# Superoperator resolvent and inner projection of the polarisation propagator

**Question.** Prove statements (a) to (c) of Section 1 by two independent methods. Evaluate the propagator of minimal-basis H₂ with the manifolds $h_2$ and $h_2+h_4$, and state what each method assumes.

## 1. Conventions and statements

Atomic units are used, so $\hbar=1$. The Hamiltonian $H$ is Hermitian and time independent, and acts on a state space of finite dimension $M+1$. Its orthonormal eigenstates are $|n\rangle$. The ground state $|0\rangle$ is nondegenerate, and $\omega_n=E_n-E_0>0$ for $n=1,\dots,M$. We write $\langle O\rangle=\langle0|O|0\rangle$; where stated, a normalised trial reference takes the place of $|0\rangle$.

With $P(t)=e^{iHt}Pe^{-iHt}$ and $\operatorname{Im}\omega>0$, the retarded polarisation propagator is defined by

$$\langle\langle P;Q\rangle\rangle_\omega=-i\int_0^\infty dt\,e^{i\omega t}\langle[P(t),Q]\rangle. \tag{1}$$

Inserting the eigenstates and integrating gives

$$\langle\langle P;Q\rangle\rangle_\omega=\sum_{n=1}^{M}\left[\frac{\langle0|P|n\rangle\langle n|Q|0\rangle}{\omega-\omega_n}-\frac{\langle0|Q|n\rangle\langle n|P|0\rangle}{\omega+\omega_n}\right]. \tag{2}$$

This rational function is continued to real $\omega$ away from its poles.

The superoperators and the binary product are

$$\hat IQ=Q,\qquad \hat HQ=[H,Q],\qquad (P|Q)=\langle[P^\dagger,Q]\rangle .$$

A manifold is a row of operators $h=(h_1,h_2,\dots)$; in Section 4 and in statement (c), the labels $h_2$ and $h_4$ name whole sets of operators with two and four fermion factors. The matrices of a manifold are

$$S_{kl}=(h_k|h_l),\qquad L_{kl}=(h_k|\hat H|h_l)=\langle[h_k^\dagger,[H,h_l]]\rangle .$$

Taking adjoints inside the expectation values shows that $S$ is Hermitian and that

$$(L^\dagger)_{kl}=L_{lk}^*=\langle[[h_k^\dagger,H],h_l]\rangle. \tag{3}$$

To an operator $X$ assign the column $\mathbf c(X)$ made of the $M$ numbers $\langle n|X|0\rangle$ followed by the $M$ numbers $\langle0|X|n\rangle$, with $n\ge1$. A manifold is **complete** if it has $2M$ members whose columns are linearly independent.

**(a)** For the ground state and a complete manifold,

$$\langle\langle P;Q\rangle\rangle_\omega=(P^\dagger|h)\,(h|\omega\hat I-\hat H|h)^{-1}\,(h|Q), \tag{4}$$

where the matrix to be inverted is $\omega S-L$. For a smaller manifold or a trial reference, the right side of (4) defines an approximate propagator.

**(b)** For any reference and any manifold,

$$L_{kl}-L_{lk}^*=\langle[H,[h_k^\dagger,h_l]]\rangle. \tag{5}$$

**(c)** Let $H$ contain one- and two-electron terms, and let the reference be a Hartree–Fock (HF) determinant $|\Phi\rangle$ with canonical spin orbitals of energies $\varepsilon_p$. The labels $i,j$ are occupied and $a,b$ are virtual. Put $q_{ai}^\dagger=a_a^\dagger a_i$ and take the particle–hole manifold $h_2=(q_{ai}^\dagger,\,-q_{ai})$. For one-electron operators $P$ and $Q$, the right side of (4) is then the propagator of the random-phase approximation (RPA),

$$\begin{pmatrix}P_{ia}&P_{ai}\end{pmatrix}\left[\omega\begin{pmatrix}1&0\\0&-1\end{pmatrix}-\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}\right]^{-1}\begin{pmatrix}Q_{ai}\\Q_{ia}\end{pmatrix}, \tag{6}$$

$$A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+\langle aj\|ib\rangle,\qquad B_{ai,bj}=\langle ab\|ij\rangle .$$

The antisymmetrised integrals are $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, where in $\langle pq|rs\rangle$ the orbitals $p$ and $r$ belong to the first electron.

## 2. Route I: algebra in operator space

### Step 1. The resolvent

Because $|0\rangle$ is an eigenstate, the time evolution can be moved from $P$ to $Q$:

$$\langle[P(t),Q]\rangle=\langle[P,e^{-iHt}Qe^{iHt}]\rangle=(P^\dagger|e^{-i\hat Ht}Q).$$

The second equality holds because $e^{-iHt}Qe^{iHt}$ solves $i\dot Y=\hat HY$ with $Y(0)=Q$. The operators $|m\rangle\langle n|$ form a basis of eigenoperators of $\hat H$, with real eigenvalues $E_m-E_n$. The integral (1) therefore converges for $\operatorname{Im}\omega>0$, and

$$\langle\langle P;Q\rangle\rangle_\omega=\Big(P^\dagger\Big|-i\int_0^\infty dt\,e^{i(\omega\hat I-\hat H)t}Q\Big)=\big(P^\dagger\big|(\omega\hat I-\hat H)^{-1}Q\big). \tag{7}$$

### Step 2. Structure of the binary product

Insert $\sum_n|n\rangle\langle n|$ into both terms of $\langle X^\dagger Y\rangle-\langle YX^\dagger\rangle$. The two terms with $n=0$ cancel, which leaves

$$(X|Y)=\mathbf c(X)^\dagger\sigma\,\mathbf c(Y),\qquad \sigma=\begin{pmatrix}1_M&0\\0&-1_M\end{pmatrix}. \tag{8}$$

Next, $\langle n|[H,X]|0\rangle=\omega_n\langle n|X|0\rangle$ and $\langle0|[H,X]|n\rangle=-\omega_n\langle0|X|n\rangle$, so

$$\mathbf c(\hat HX)=\Omega\,\mathbf c(X),\qquad \Omega=\operatorname{diag}(\omega_1,\dots,\omega_M,-\omega_1,\dots,-\omega_M). \tag{9}$$

Call $N$ a null operator if $\mathbf c(N)=0$. By (8), its product with every operator vanishes. By (9), $\hat HN$ is null as well.

Let $T$ be the matrix with columns $\mathbf c(h_k)$, which is invertible for a complete manifold. Equations (8) and (9) give

$$S=T^\dagger\sigma T,\qquad \omega S-L=T^\dagger\sigma(\omega-\Omega)T. \tag{10}$$

Thus a manifold of $2M$ operators is complete if and only if $S$ is nonsingular. In that case $\det(\omega S-L)$ vanishes at the frequencies $\pm\omega_n$, and the inverse exists at every other frequency.

### Step 3. The inner projection

Put $X=(\omega\hat I-\hat H)^{-1}Q$ and $x=T^{-1}\mathbf c(X)$. Then

$$X=\sum_lh_lx_l+N$$

with a null remainder $N$. Apply $\omega\hat I-\hat H$ to both sides and take the product with $h_k$. Both $N$ and $\hat HN$ drop out, so

$$(h|Q)=(\omega S-L)\,x .$$

The remainder drops out of (7) too, giving $\langle\langle P;Q\rangle\rangle_\omega=(P^\dagger|h)\,x$. Eliminating $x$ proves (a). The inverse of a superoperator has been replaced by the inverse of a matrix of order $2M$.

### Step 4. Departure from Hermiticity

The Jacobi identity can be written as

$$[h_k^\dagger,[H,h_l]]=[[h_k^\dagger,H],h_l]+[H,[h_k^\dagger,h_l]].$$

Take its expectation value in any reference. The left side is $L_{kl}$, and by (3) the first term on the right is $L_{lk}^*$. This proves (b). In an eigenstate $\langle[H,O]\rangle=0$ for every $O$, so $L$ is then Hermitian.

### Step 5. The Hartree–Fock reference

Abbreviate $\mu=ai$ and $\nu=bj$. The determinant obeys

$$q_\mu|\Phi\rangle=0,\qquad\langle\Phi|q_\mu^\dagger=0,\qquad q_\mu q_\nu^\dagger|\Phi\rangle=\delta_{\mu\nu}|\Phi\rangle .$$

Hence $\langle[q_\mu,q_\nu^\dagger]\rangle=\delta_{\mu\nu}$. Since also $[q_\mu,q_\nu]=0$, the metric is $S=\operatorname{diag}(1,-1)$ in block form. Expand the double commutators, remove the terms that annihilate the determinant, and apply the Slater–Condon rules to the rest. The four blocks of $L$ are

$$\begin{aligned}
\langle[q_\mu,[H,q_\nu^\dagger]]\rangle&=\langle q_\mu Hq_\nu^\dagger\rangle-\delta_{\mu\nu}\langle H\rangle=A_{\mu\nu},\\
-\langle[q_\mu,[H,q_\nu]]\rangle&=\langle q_\mu q_\nu H\rangle=B_{\mu\nu},\\
-\langle[q_\mu^\dagger,[H,q_\nu^\dagger]]\rangle&=\langle Hq_\nu^\dagger q_\mu^\dagger\rangle=B_{\mu\nu}^*,\\
\langle[q_\mu^\dagger,[H,q_\nu]]\rangle&=\langle q_\nu Hq_\mu^\dagger\rangle-\delta_{\mu\nu}\langle H\rangle=A_{\mu\nu}^*.
\end{aligned}$$

The column $(h|Q)$ has the entries $\langle[q_\mu,Q]\rangle=Q_{ai}$ and $-\langle[q_\mu^\dagger,Q]\rangle=Q_{ia}$. The row $(P^\dagger|h)$ has the entries $\langle[P,q_\mu^\dagger]\rangle=P_{ia}$ and $-\langle[P,q_\mu]\rangle=P_{ai}$. Substitution in (4) gives (6) and proves (c). Since $A$ is Hermitian and $B$ is symmetric, this $L$ is Hermitian.

## 3. Route II: Ehrenfest's theorem for a driven state

### Step 1. The propagator as a response

Add to $H$ the Hermitian perturbation

$$V(t)=fQe^{-i\omega t}+f^*Q^\dagger e^{i\omega^*t},$$

with a complex strength $f$. For $\operatorname{Im}\omega>0$ it vanishes as $t\to-\infty$, when the system is in $|0\rangle$. First-order time-dependent perturbation theory gives the Kubo formula

$$\delta\langle P\rangle_t=-i\int_{-\infty}^{t}dt'\,\langle[P(t-t'),V(t')]\rangle .$$

Substitute $\tau=t-t'$ and compare with (1). The propagator is the coefficient of $fe^{-i\omega t}$ in $\delta\langle P\rangle_t$. The terms in $f$ and $f^*$ can be collected separately because the phase of $f$ is arbitrary.

### Step 2. Parametrising the state

Up to an overall phase, the first-order state is $|0\rangle+\sum_{n\ge1}b_n(t)|n\rangle$, with

$$i\dot b_n=\omega_nb_n+\langle n|V(t)|0\rangle .$$

The solution that vanishes in the remote past has the form $b_n=f\alpha_ne^{-i\omega t}+f^*\beta_ne^{i\omega^*t}$, with $2M$ constants $\alpha_n$ and $\beta_n$. Compare it with the unitarily rotated state

$$|\psi(t)\rangle=e^{\kappa(t)}|0\rangle,\qquad\kappa=fXe^{-i\omega t}-f^*X^\dagger e^{i\omega^*t},\qquad X=\sum_lh_lx_l. \tag{11}$$

The two agree to first order if $\langle n|X|0\rangle=\alpha_n$ and $\langle0|X|n\rangle=-\beta_n^*$. The component of $\kappa|0\rangle$ along $|0\rangle$ is imaginary and changes the phase alone. For a complete manifold these $2M$ conditions have a unique solution $x$. The form (11) therefore contains the first-order solution of the Schrödinger equation.

For any operator $O$, to first order,

$$\langle\psi|O|\psi\rangle=\langle O\rangle+\langle[O,\kappa]\rangle. \tag{12}$$

Setting $O=P$ and using Step 1 gives

$$\langle\langle P;Q\rangle\rangle_\omega=\langle[P,X]\rangle=(P^\dagger|h)\,x. \tag{13}$$

### Step 3. Equations for the amplitudes

Ehrenfest's theorem for the time-independent operator $h_k^\dagger$ reads

$$i\frac{d}{dt}\langle\psi|h_k^\dagger|\psi\rangle=\langle\psi|[h_k^\dagger,H+V(t)]|\psi\rangle. \tag{14}$$

In zeroth order it requires

$$\langle[h_k^\dagger,H]\rangle=0, \tag{15}$$

which an eigenstate satisfies. In first order, expand both sides with (12) and collect the terms in $fe^{-i\omega t}$:

$$\omega\langle[h_k^\dagger,X]\rangle=\langle[[h_k^\dagger,H],X]\rangle+\langle[h_k^\dagger,Q]\rangle .$$

By (3), this is

$$(\omega S-L^\dagger)\,x=(h|Q). \tag{16}$$

This route thus produces $L^\dagger$. Write out the four terms of each double commutator and use $H|0\rangle=E_0|0\rangle$. Both orderings reduce to the same expression,

$$L_{kl}=(L^\dagger)_{kl}=\langle h_k^\dagger(H-E_0)h_l\rangle+\langle h_l(H-E_0)h_k^\dagger\rangle .$$

It follows that

$$x^\dagger Lx=\sum_{n\ge1}\omega_n\left(|\langle n|X|0\rangle|^2+|\langle0|X|n\rangle|^2\right),$$

which is positive for $x\neq0$ by completeness. If $(\omega S-L)x=0$ had a nonzero solution, $\omega\,x^\dagger Sx$ would be real and positive. That is impossible for $\operatorname{Im}\omega>0$, since $x^\dagger Sx$ is real. Equation (16) can therefore be solved for $x$, and insertion in (13) proves (a).

### Step 4. Departure from Hermiticity

For any reference, apply two transformations in the two possible orders:

$$U_1=e^{sh_k^\dagger}e^{rh_l},\qquad U_2=e^{rh_l}e^{sh_k^\dagger}.$$

Expand $\mathcal E_1=\langle U_1^{-1}HU_1\rangle$ and $\mathcal E_2=\langle U_2^{-1}HU_2\rangle$ in the parameters $s$ and $r$. The coefficient of $sr$ is

$$\langle[[H,h_k^\dagger],h_l]\rangle=-L_{lk}^*\ \text{ in }\mathcal E_1,\qquad\langle[[H,h_l],h_k^\dagger]\rangle=-L_{kl}\ \text{ in }\mathcal E_2 .$$

In $\mathcal E_1-\mathcal E_2$ it is therefore $L_{kl}-L_{lk}^*$.

Multiplying out the exponentials also gives $U_1=U_2\,(1+sr[h_k^\dagger,h_l])$ through second order. To that order,

$$\mathcal E_1-\mathcal E_2=sr\,\langle[H,[h_k^\dagger,h_l]]\rangle .$$

Equating the two coefficients proves (b).

### Step 5. The Hartree–Fock reference

Replace $|0\rangle$ by $|\Phi\rangle$, put $X=\sum_{ai}(u_{ai}q_{ai}^\dagger-v_{ai}q_{ai})$, and impose (14) for the members of $h_2$. Brillouin's theorem makes $\langle[H,O]\rangle$ vanish for every one-electron operator $O$. Hence (15) holds. The commutator of two one-electron operators is a one-electron operator, so (5) gives $L^\dagger=L$, and (13) with (16) is again the right side of (4).

Since $\kappa$ is a one-electron operator, $|\psi(t)\rangle$ remains a determinant, by Thouless's theorem. Define its density matrix $\gamma_{pr}=\langle\psi|a_r^\dagger a_p|\psi\rangle$ and its Fock matrix

$$F_{pr}=h^{\mathrm c}_{pr}+\sum_{ss'}\langle ps\|rs'\rangle\gamma_{s's},$$

where $h^{\mathrm c}$ is the one-electron part of $H$. By Wick's theorem, (14) becomes the virtual–occupied and occupied–virtual blocks of the time-dependent HF equation

$$i\dot\gamma=[F+V,\gamma].$$

The unperturbed $\gamma$ projects on the occupied orbitals, and the unperturbed $F$ is diagonal with entries $\varepsilon_p$. By (12), the coefficients of $fe^{-i\omega t}$ in $\gamma_{ai}$ and $\gamma_{ia}$ are $u_{ai}$ and $v_{ai}$. Linearising the two blocks gives

$$\begin{aligned}
\omega u_{ai}&=(\varepsilon_a-\varepsilon_i)u_{ai}+\sum_{bj}\big(\langle aj\|ib\rangle u_{bj}+\langle ab\|ij\rangle v_{bj}\big)+Q_{ai},\\
-\omega v_{ai}&=(\varepsilon_a-\varepsilon_i)v_{ai}+\sum_{bj}\big(\langle ib\|aj\rangle v_{bj}+\langle ij\|ab\rangle u_{bj}\big)+Q_{ia}.
\end{aligned}$$

In matrix form these read $\omega u=Au+Bv+(Q_{ai})$ and $-\omega v=B^*u+A^*v+(Q_{ia})$. The response of $P$ is $\sum_{ai}(P_{ia}u_{ai}+P_{ai}v_{ai})$. Eliminating $u$ and $v$ gives (6), which proves (c) and identifies the RPA with linearised time-dependent HF theory.

## 4. Minimal-basis H₂

### States and operators

Take two electrons in the real orthonormal orbitals $g$ and $u$, which are even and odd under inversion. Spin-free operators leave the singlet space invariant, so we work there, with $M=2$. Its basis is the HF determinant $|G\rangle$ (configuration $g^2$), the odd singlet $|U\rangle$ ($gu$) and the doubly excited determinant $|D\rangle$ ($u^2$). With energies measured from $\langle G|H|G\rangle$,

$$H=\begin{pmatrix}0&0&K\\0&A&0\\K&0&2\Delta\end{pmatrix},\qquad
\begin{aligned}A&=h^{\mathrm c}_{uu}-h^{\mathrm c}_{gg}+J_{gu}+K-J_{gg},\\2\Delta&=2(h^{\mathrm c}_{uu}-h^{\mathrm c}_{gg})+J_{uu}-J_{gg}.\end{aligned}$$

Here the $J$ are Coulomb integrals and $K$ is the exchange integral. We take $A$, $\Delta$ and $K$ positive, with $A>K$.

The manifolds are $h_2=(q^\dagger,-q)$ and $h_4=(d^\dagger,-d)$, where

$$q^\dagger=\frac{a_{u\uparrow}^\dagger a_{g\uparrow}+a_{u\downarrow}^\dagger a_{g\downarrow}}{\sqrt2}=|U\rangle\langle G|+|D\rangle\langle U|,\qquad d^\dagger=(q^\dagger)^2=|D\rangle\langle G| .$$

Two operators serve as probes. The summed electron coordinate along the bond, $z=m(q+q^\dagger)$ with $m=\sqrt2\,z_{gu}$, is odd. The occupation of the odd orbital, $n_u=\operatorname{diag}(0,1,2)$, is even.

### The matrices

Choose the reference $|\theta\rangle=\cos\theta\,|G\rangle+\sin\theta\,|D\rangle$ and write $\eta=\cos2\theta$. The reference is even, $h_2$ is odd and $h_4$ is even. The two manifolds therefore decouple, with $z$ coupled to $h_2$ and $n_u$ coupled to $h_4$.

The elements follow from $q^\dagger|\theta\rangle=\cos\theta\,|U\rangle$, $q|\theta\rangle=\sin\theta\,|U\rangle$ and

$$[q,q^\dagger]=[d,d^\dagger]=|G\rangle\langle G|-|D\rangle\langle D|,\qquad[H,d^\dagger]=2\Delta\,d^\dagger+K[d,d^\dagger].$$

Each block has the form

$$\omega S-L=\begin{pmatrix}\eta\omega-\mathcal A&-\mathcal B\\-\mathcal B&-\eta\omega-\mathcal A\end{pmatrix},$$

and the row and the column of its probe have both entries equal to a number $\xi$:

| Block | $\mathcal A$ | $\mathcal B$ | Probe | $\xi$ |
|---|---|---|---|---|
| $h_2$ | $A-K\sin2\theta-2\Delta\sin^2\theta$ | $K-(A-\Delta)\sin2\theta$ | $z$ | $m\eta$ |
| $h_4$ | $2\Delta\cos2\theta-K\sin2\theta$ | $-K\sin2\theta$ | $n_u$ | $\sin2\theta$ |

Inverting the block turns (4) into

$$\langle\langle P;P\rangle\rangle_\omega=\frac{2\xi^2(\mathcal A-\mathcal B)}{\eta^2\omega^2-\mathcal A^2+\mathcal B^2}. \tag{17}$$

### Ground-state reference

Put $W=\sqrt{\Delta^2+K^2}$. The eigenvalues of $H$ are $\Delta-W$, $A$ and $\Delta+W$, so the odd and even excitation energies are

$$\omega_{\mathrm o}=A-\Delta+W,\qquad\omega_{\mathrm e}=2\sqrt{\Delta^2+K^2} .$$

The ground state has $\cos2\theta=\Delta/W$ and $\sin2\theta=-K/W$. Since $\eta\ne0$, the metric is nonsingular and $h_2+h_4$ is complete. In the $h_2$ block, $\mathcal A=\omega_{\mathrm o}$ and $\mathcal B=\omega_{\mathrm o}K/W$. In the $h_4$ block, $\mathcal A-\mathcal B=2\Delta^2/W$ and $\mathcal A+\mathcal B=\omega_{\mathrm e}$. Equation (17) gives

$$\langle\langle z;z\rangle\rangle_\omega=m^2\Big(1-\frac KW\Big)\frac{2\omega_{\mathrm o}}{\omega^2-\omega_{\mathrm o}^2},\qquad\langle\langle n_u;n_u\rangle\rangle_\omega=\frac{K^2}{W^2}\,\frac{2\omega_{\mathrm e}}{\omega^2-\omega_{\mathrm e}^2}.$$

Both agree with the sum over states (2), because the squared transition moments are $m^2(1+\sin2\theta)$ and $(\sin2\theta)^2$.

### Hartree–Fock reference

At $\theta=0$ the $h_2$ block has $\mathcal A=A$ and $\mathcal B=K$, which gives the RPA result

$$\langle\langle z;z\rangle\rangle^{\mathrm{RPA}}_\omega=\frac{2(A-K)m^2}{\omega^2-(A^2-K^2)} .$$

Adding $h_4$ leaves this function unchanged. It adds the roots $\pm2\Delta$ to $\det(\omega S-L)$, but $\xi=0$ in that block, so the response of $n_u$ remains zero.

### Numerical values

Take a model with the assumed integrals, in hartree, $h^{\mathrm c}_{gg}$ = −1.25, $h^{\mathrm c}_{uu}$ = −0.50, $J_{gg}$ = 0.65, $J_{uu}$ = 0.70, $J_{gu}$ = 0.65 and $K$ = 0.20, and an assumed $z_{gu}$ = 0.9 bohr. Then $A$ = 0.950 hartree and $\Delta$ = 0.775 hartree. The table gives the model's positive roots of $\det(\omega S-L)$ and its static responses in atomic units; $-\langle\langle z;z\rangle\rangle_0$ is the polarisability along the bond.

| Reference | Manifold | Odd root | Even root | $-\langle\langle z;z\rangle\rangle_0$ | $-\langle\langle n_u;n_u\rangle\rangle_0$ |
|---|---|---|---|---|---|
| HF | $h_2$ | 0.9287 | none | 2.817 | 0 |
| HF | $h_2+h_4$ | 0.9287 | 1.550 | 2.817 | 0 |
| Ground state | $h_2$ | 0.9754 | none | 2.492 | 0 |
| Ground state | $h_2+h_4$ | 0.9754 | 1.601 | 2.492 | 0.0780 |

### A non-Hermitian case

For every real $\theta$ the blocks of $L$ are real and symmetric. Take instead the reference $\cos\theta\,|G\rangle+e^{i\varphi}\sin\theta\,|D\rangle$. Since $[H,[q,q^\dagger]]=2(d^\dagger-d)K$, equation (5) gives for the diagonal element belonging to $q^\dagger$

$$L_{11}-L_{11}^*=-2iK\sin2\theta\,\sin\varphi ,$$

which is nonzero when $\sin2\theta\,\sin\varphi\neq0$.

## 5. What each route assumes

**Both routes** use a Hermitian, time-independent $H$ on a finite-dimensional space and the definition (1). For (a), both need an eigenstate as reference and a complete manifold. For (b), neither needs any property of the reference or the manifold.

**Route I** introduces no perturbed state.

- It uses the eigenstate property twice: to move the time evolution on to $Q$, and to obtain (9), which keeps null operators null under $\hat H$.
- It uses completeness to expand $(\omega\hat I-\hat H)^{-1}Q$ up to a null operator and to invert $T$.
- It does not use the sign of $\omega_n$, so it also proves (4) for an excited eigenstate as reference, provided the manifold is complete with respect to that state, that is, with the columns $\mathbf c(h_k)$ formed from that state in place of $|0\rangle$.
- For (c), it takes the right side of (4) as a definition and evaluates it with the Slater–Condon rules for canonical orbitals.

**Route II** introduces no inverse of a superoperator.

- It uses the time-dependent Schrödinger equation to first order, with a perturbation that vanishes in the remote past.
- It uses completeness to represent the first-order state by (11).
- It uses the eigenstate property for the Kubo formula, for (15) and for $L=L^\dagger$. Its proof that the matrix can be inverted uses $\omega_n>0$.
- With a trial reference, it imposes (14) on the chosen manifold, requires (15) and yields $L^\dagger$ in place of $L$. The two routes then give the same matrix if and only if (5) vanishes for all pairs $k,l$.
- For (c), it uses the theorems of Brillouin, Thouless and Wick.

**Neither premise of (a) can be dropped.** In the H₂ model, the ground state with the incomplete manifold $h_2$ reproduces the response of $z$ but misses that of $n_u$. The HF reference with $h_2+h_4$ has a nonsingular metric and a Hermitian $L$, yet both of its positive roots lie below the model's excitation energies. That reference also violates (15), since $\langle G|[d,H]|G\rangle=K$. Hermiticity of $(h|\hat H|h)$ is thus necessary, but not sufficient, for the reference to be an eigenstate.

The plot below shows the positive roots of $\det(\omega S-L)$ for $h_2+h_4$ against $K$, with the other integrals held fixed, so that $\Delta$ = 0.775 hartree and $A-K$ = 0.750 hartree. The ground-state reference gives the model's excitation energies $\omega_{\mathrm o}$ and $\omega_{\mathrm e}$, while the HF reference gives $\sqrt{A^2-K^2}$ and $2\Delta$. The two references agree at $K=0$, where $|G\rangle$ is an eigenstate, and the HF roots fall further below the excitation energies as $K$ grows.

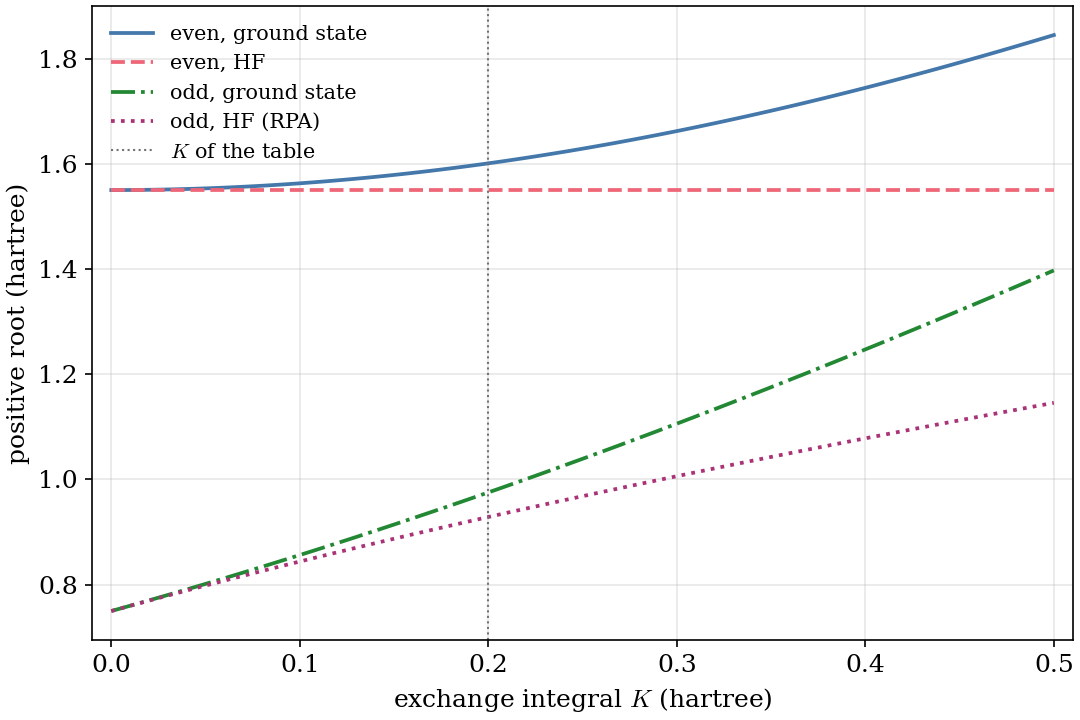

